Dear Clara,

The sheath at your driven electrode carries two currents: ions that fall through it, and displacement current from its changing field. Their ratio turns out to be the ion transit time in disguise. I set this out as a problem with its solution.

\subsection*{The problem}

A hydrogen plasma faces a plane electrode driven at $f=100\ \mathrm{kHz}$. The voltage across the sheath, counted positive when the plasma is above the electrode, is
\begin{equation}
u(t)=V\,(1+\cos\omega t),\qquad V=200\ \mathrm{V},\qquad \omega=2\pi f .
\end{equation}
The rf amplitude thus equals the mean voltage. The sheath has a fixed width, assumed to be $s=5\ \mathrm{mm}$. Its ions are taken to be $\mathrm{H_3^+}$, with mass $M=3.023\ \mathrm{amu}$ and charge $e$.

\begin{enumerate}
\item[(a)] Find the Child-law ion current density $J_i$ at the mean voltage.
\item[(b)] Find the amplitude $J_D$ of the displacement current density and the ratio $r=J_D/J_i$.
\item[(c)] Find the ion transit time $\tau_i$ at the mean voltage, and express $r$ through $\omega\tau_i$.
\item[(d)] At which frequency is $r=1$, and at which is $\omega\tau_i=1$? Repeat the calculation for $\mathrm{H^+}$, with mass $1.007\ \mathrm{amu}$, at the same $V$ and $s$.
\item[(e)] Suppose that you know the ion current density instead of the width: $J_i=10\ \mathrm{A\,m^{-2}}$ for $\mathrm{H_3^+}$ at the same $V$. Find $s$ and $r$.
\end{enumerate}

The premises are these. The sheath is planar and free of electrons and collisions. For the Child law, ions enter with zero speed at the sheath edge, $x=0$, where the field is zero, and reach the electrode at $x=s$. The current $J_i$ and the time $\tau_i$ belong to the static sheath at voltage $V$. They serve as yardsticks for the driven sheath and are not its instantaneous values.

\subsection*{(a) The ion current}

Let $U(x)$ be the voltage drop from the sheath edge to $x$, so that $U(0)=0$ and $U(s)=V$. Energy conservation gives the ion speed $v=(2eU/M)^{1/2}$. In the steady state the current density is the same at every $x$, and the charge density is $J_i/v$. Poisson's equation becomes
\begin{equation}
\frac{d^2U}{dx^2}=\frac{J_i}{\varepsilon_0}\left(\frac{M}{2e}\right)^{1/2}U^{-1/2}.
\end{equation}
Multiply by $2\,dU/dx$ and integrate from the edge, where both $U$ and $dU/dx$ vanish:
\begin{equation}
\left(\frac{dU}{dx}\right)^2=\frac{4J_i}{\varepsilon_0}\left(\frac{M}{2e}\right)^{1/2}U^{1/2}.
\end{equation}
Take the positive root, separate the variables and integrate again:
\begin{equation}
\frac43\,U^{3/4}=2\left(\frac{J_i}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}x .
\end{equation}
The profile is therefore $U=V(x/s)^{4/3}$. Setting $x=s$ and squaring gives the Child law,
\begin{equation}
J_i=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{s^2}
=\frac49\,\frac{\varepsilon_0V}{s}\,\frac{v_s}{s},
\qquad v_s=\left(\frac{2eV}{M}\right)^{1/2}.
\end{equation}
Here $v_s$ is the speed at which an ion strikes the electrode in the static sheath. The second form suits the arithmetic, because $\varepsilon_0V/s$ is a charge per area and $v_s/s$ is a rate.

For your electrode,
\begin{equation}
v_s=113\ \mathrm{km\,s^{-1}},\qquad
\frac{\varepsilon_0V}{s}=354\ \mathrm{nC\,m^{-2}},
\end{equation}
and hence
\begin{equation}
J_i=\frac49\,\bigl(354\ \mathrm{nC\,m^{-2}}\bigr)\,
\frac{113\ \mathrm{km\,s^{-1}}}{5\ \mathrm{mm}}
=3.56\ \mathrm{A\,m^{-2}}.
\end{equation}

\subsection*{(b) The displacement current}

In the driven sheath the field $E(x,t)$, directed towards the electrode, depends on where the ions are. The displacement current density $\varepsilon_0\,\partial E/\partial t$ may then differ from place to place. Its sum with the conduction current density $J_c(x,t)$ does not: in one dimension, charge conservation and Gauss's law make the total current density $J_t(t)$ independent of $x$. Average the sum over the sheath. Since $\int_0^sE\,dx=u(t)$ and $s$ is fixed,
\begin{equation}
J_t(t)=\frac1s\int_0^s J_c\,dx+\frac{\varepsilon_0}{s}\frac{du}{dt}.
\end{equation}
The last term is what I call the displacement current density of the sheath. It needs no assumption about how the ions respond. With the given voltage it equals $-(\varepsilon_0\omega V/s)\sin\omega t$, so its amplitude is
\begin{equation}
J_D=\omega\,\frac{\varepsilon_0V}{s}.
\end{equation}
Dividing by the Child-law current cancels the charge per area:
\begin{equation}
r=\frac{J_D}{J_i}=\frac94\,\frac{\omega s}{v_s}
=\frac94\,\omega s\left(\frac{M}{2eV}\right)^{1/2}.
\end{equation}

The angular frequency is $\omega=628\ \mathrm{ms^{-1}}$. This gives
\begin{equation}
J_D=\bigl(628\ \mathrm{ms^{-1}}\bigr)\bigl(354\ \mathrm{nC\,m^{-2}}\bigr)
=0.223\ \mathrm{A\,m^{-2}},
\end{equation}
\begin{equation}
r=\frac{0.223\ \mathrm{A\,m^{-2}}}{3.56\ \mathrm{A\,m^{-2}}}=0.0626.
\end{equation}
The displacement amplitude is less than a tenth of the Child-law ion current.

\subsection*{(c) The transit time}

From the profile in part (a), the ion speed is $v(x)=v_s(x/s)^{2/3}$. The time from the edge to the electrode is
\begin{equation}
\tau_i=\int_0^s\frac{dx}{v(x)}=\frac{s}{v_s}\int_0^1 y^{-2/3}\,dy=\frac{3s}{v_s}.
\end{equation}
The integral converges although the ions start from rest. Replacing $s/v_s$ by $\tau_i/3$ in the ratio gives
\begin{equation}
r=\frac34\,\omega\tau_i .
\end{equation}

There is a shorter way to see why the two quantities are tied together. The ions in transit hold a charge per area $J_i\tau_i$. Because the field vanishes at the edge, Gauss's law equates this charge to $\varepsilon_0$ times the field at the electrode, which is $(4/3)V/s$:
\begin{equation}
J_i\tau_i=\frac43\,\frac{\varepsilon_0V}{s}.
\end{equation}
Multiply by $\omega$ and the right-hand side becomes $(4/3)J_D$. The factor $3/4$ in $r$ is thus the mean field of the static sheath divided by its field at the electrode.

In numbers,
\begin{equation}
\tau_i=\frac{3\,(5\ \mathrm{mm})}{113\ \mathrm{km\,s^{-1}}}
=133\ \mathrm{ns},\qquad
\omega\tau_i=0.0834,
\end{equation}
and $\frac34\,\omega\tau_i=0.0626$, in agreement with part (b).

The product $\omega\tau_i$ also bounds how far the voltage moves during one such transit time. Since $|du/dt|\le\omega V$,
\begin{equation}
|u(t+\tau_i)-u(t)|\le\omega\tau_i V=16.7\ \mathrm{V}.
\end{equation}
This is the sense in which I use $\omega\tau_i$ as the measure of ion inertia: it compares the time an ion needs with the time in which the voltage changes.

\subsection*{(d) The two frequencies}

Let capacitive behaviour set in at $r=1$, where the displacement amplitude equals the Child-law current, and let ion inertia set in at $\omega\tau_i=1$. The corresponding frequencies are
\begin{equation}
f_c=\frac{2}{3\pi\tau_i}=\frac{2v_s}{9\pi s},\qquad
f_i=\frac{1}{2\pi\tau_i}=\frac{v_s}{6\pi s},\qquad
\frac{f_c}{f_i}=\frac43 .
\end{equation}
Their quotient contains neither the ion mass nor the voltage nor the width. Changing any of these moves both frequencies by the same factor.

At fixed $V$ and $s$, the speed $v_s$ and the current $J_i$ vary as $M^{-1/2}$, while $\tau_i$ and $r$ vary as $M^{1/2}$. The displacement amplitude $J_D$ does not depend on the mass. The two ions compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $\mathrm{H_3^+}$ & $\mathrm{H^+}$\\
\hline
$v_s$ ($\mathrm{km\,s^{-1}}$) & 113 & 196\\
$J_i$ ($\mathrm{A\,m^{-2}}$) & 3.56 & 6.16\\
$\tau_i$ ($\mathrm{ns}$) & 133 & 76.6\\
$r$ at the drive frequency & 0.0626 & 0.0361\\
$f_i$ ($\mathrm{MHz}$) & 1.20 & 2.08\\
$f_c$ ($\mathrm{MHz}$) & 1.60 & 2.77\\
\hline
\end{tabular}
\end{center}

For either ion, your drive frequency lies below both $f_i$ and $f_c$.

The plot below shows the displacement amplitude $J_D$ against the drive frequency, together with the Child-law currents of the two ions, at fixed $V=200\ \mathrm{V}$ and $s=5\ \mathrm{mm}$. The rising line crosses each ion's level at its $f_c$, a little above the vertical line that marks $f_i$ for the same ion. The lighter ion has the higher level, so both of its onsets lie at higher frequency.

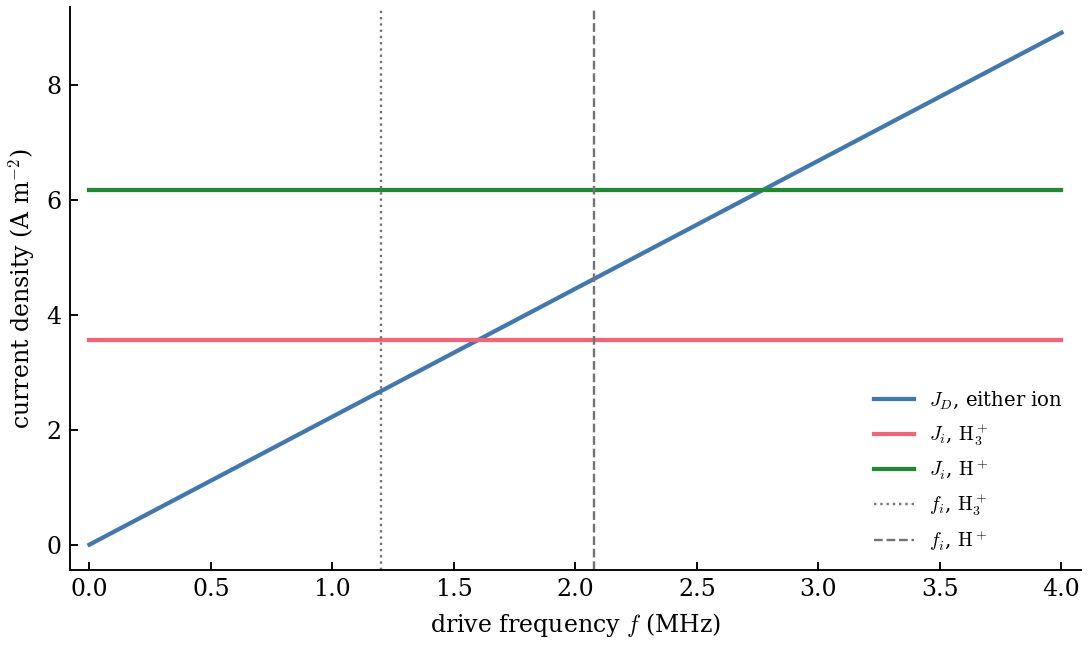

The factor $4/3$ does depend on the equal amplitudes. If the rf amplitude is $V_1$ while the mean remains $V$, then $J_D=\omega\varepsilon_0V_1/s$, and the same steps give
\begin{equation}
r=\frac34\,\frac{V_1}{V}\,\omega\tau_i,\qquad
\frac{f_c}{f_i}=\frac43\,\frac{V}{V_1}.
\end{equation}
A smaller rf amplitude therefore raises $f_c$ and leaves $f_i$ where it was. The two onsets lie close together because $V_1=V$.

\subsection*{(e) Starting from the ion current}

If $J_i$ is known, the Child law supplies the width:
\begin{equation}
s=\frac23\left(\frac{\varepsilon_0Vv_s}{J_i}\right)^{1/2}.
\end{equation}
Put this into $r=(9/4)\,\omega s/v_s$ to eliminate $s$:
\begin{equation}
r=\frac32\,\omega\left(\frac{\varepsilon_0V}{J_iv_s}\right)^{1/2}.
\end{equation}
The bracket has the unit $(\mathrm{A\,s\,m^{-1}})/(\mathrm{A\,m^{-1}\,s^{-1}})=\mathrm{s^2}$, so $r$ is a pure number. For $J_i=10\ \mathrm{A\,m^{-2}}$ and the same $v_s=113\ \mathrm{km\,s^{-1}}$,
\begin{equation}
s=2.98\ \mathrm{mm},\qquad r=0.0373.
\end{equation}
The larger ion current goes with a thinner sheath. At fixed $V$ the displacement amplitude grows as $1/s$ but the ion current grows as $1/s^2$, so the ratio falls in proportion to $s$. The frequency at which $r=1$ rises to $f/r=2.68\ \mathrm{MHz}$, and the inertia frequency rises with it to $2.01\ \mathrm{MHz}$.

Within this model, then, one number answers both of your questions. With equal mean and rf voltages, $\omega\tau_i$ tells you how far the voltage can move in an ion transit time, and three quarters of it is the ratio of displacement to ion current.

Yours,

Tomas